# Reading a planet's surface temperature in steps of $F$

An idealised planet absorbs sunlight at a fixed rate $F=238$ W/m². At time 0 it is covered by layers that are transparent to sunlight and black in the infrared. The curves follow from integrating the energy balance of each body, with radiation as the only heat transfer: no convection and no spectral window, so this is not Earth's atmosphere. $T_e=254.5$ K is the temperature at which a black surface emits $F$.

**1. Where would the plateau for four layers lie?**

Compare the gaps between neighbouring plateaus with the height of the black line above the 0 K edge. All are equal. Height on this axis measures emitted flux, and each layer adds one $F$ to what the surface must emit. Mark off one more such step above the dark blue plateau and read the temperature there.

**2. Why does the green curve follow the dark blue one long after the salmon curve has left both?**

Each curve differs from the next by one extra layer on top. That layer starts at 100 K and sends down only $(100/254.5)^4F\approx0.02F$, hardly more than empty space would. It must first warm up, and its radiation then acts on the surface only by warming every layer in between. The deeper the stack, the later the surface responds to an addition at the top. A four-layer curve would therefore stay with the dark blue one beyond the point where green departs.

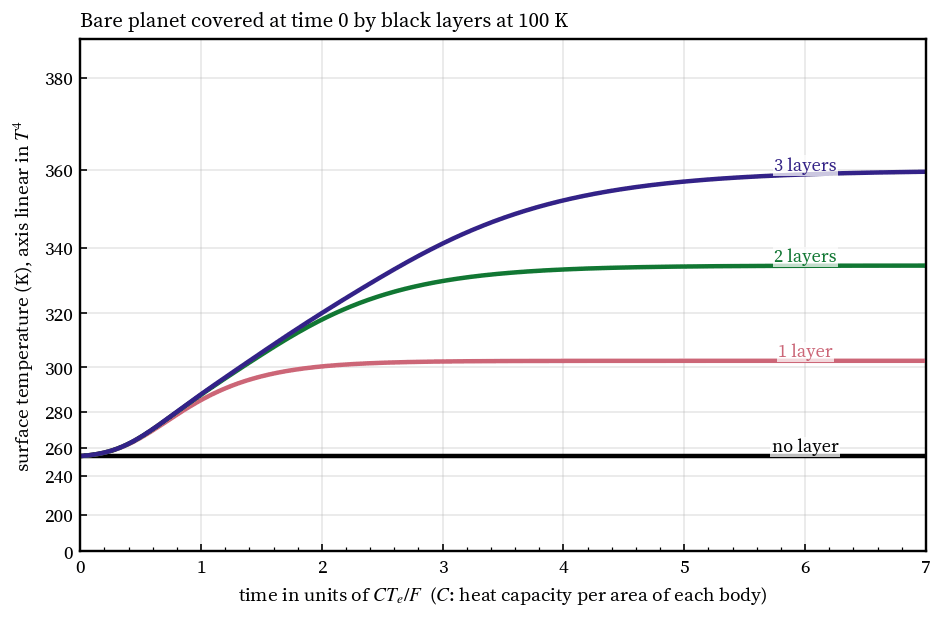

**3. How warm is the lowest of the three layers at time 2?**

It isn't drawn, but the surface reveals it. With $T_s$ the surface temperature, $\sigma$ the Stefan–Boltzmann constant and $B$ the flux from the layer's lower face,

$$
C\frac{dT_s}{dt}=F+B-\sigma T_s^4 .
$$

At time 2 the dark blue curve passes 320 K, so the surface emits $(320/254.5)^4F\approx2.5F$. Between times 1.5 and 2.5 it warms by about 26 K, which means a storage rate of $(26/254.5)F\approx0.1F$. Hence $B\approx(2.5-1+0.1)F=1.6F$, and the layer is at $1.6^{1/4}T_e\approx286$ K. Its final emission is $3F$, so it has reached only about half of that.

**4. Another planet absorbs $16F$, has two layers and the same $C$. Its surface starts in balance with its sunlight, its layers at 200 K. When does the surface reach 600 K?**

No new integration is needed. Since $T_e\propto F^{1/4}$, every temperature doubles, including the starting ones, and the balances written in $T/T_e$ are unchanged. The time unit $CT_e/F$ scales as $F^{-3/4}$ and shrinks by a factor of 8. Find where the green curve crosses 300 K: the answer is one eighth of that time, in the units of the original axis. The hotter planet settles faster because emission grows as $T^4$, while stored heat grows only as $T$.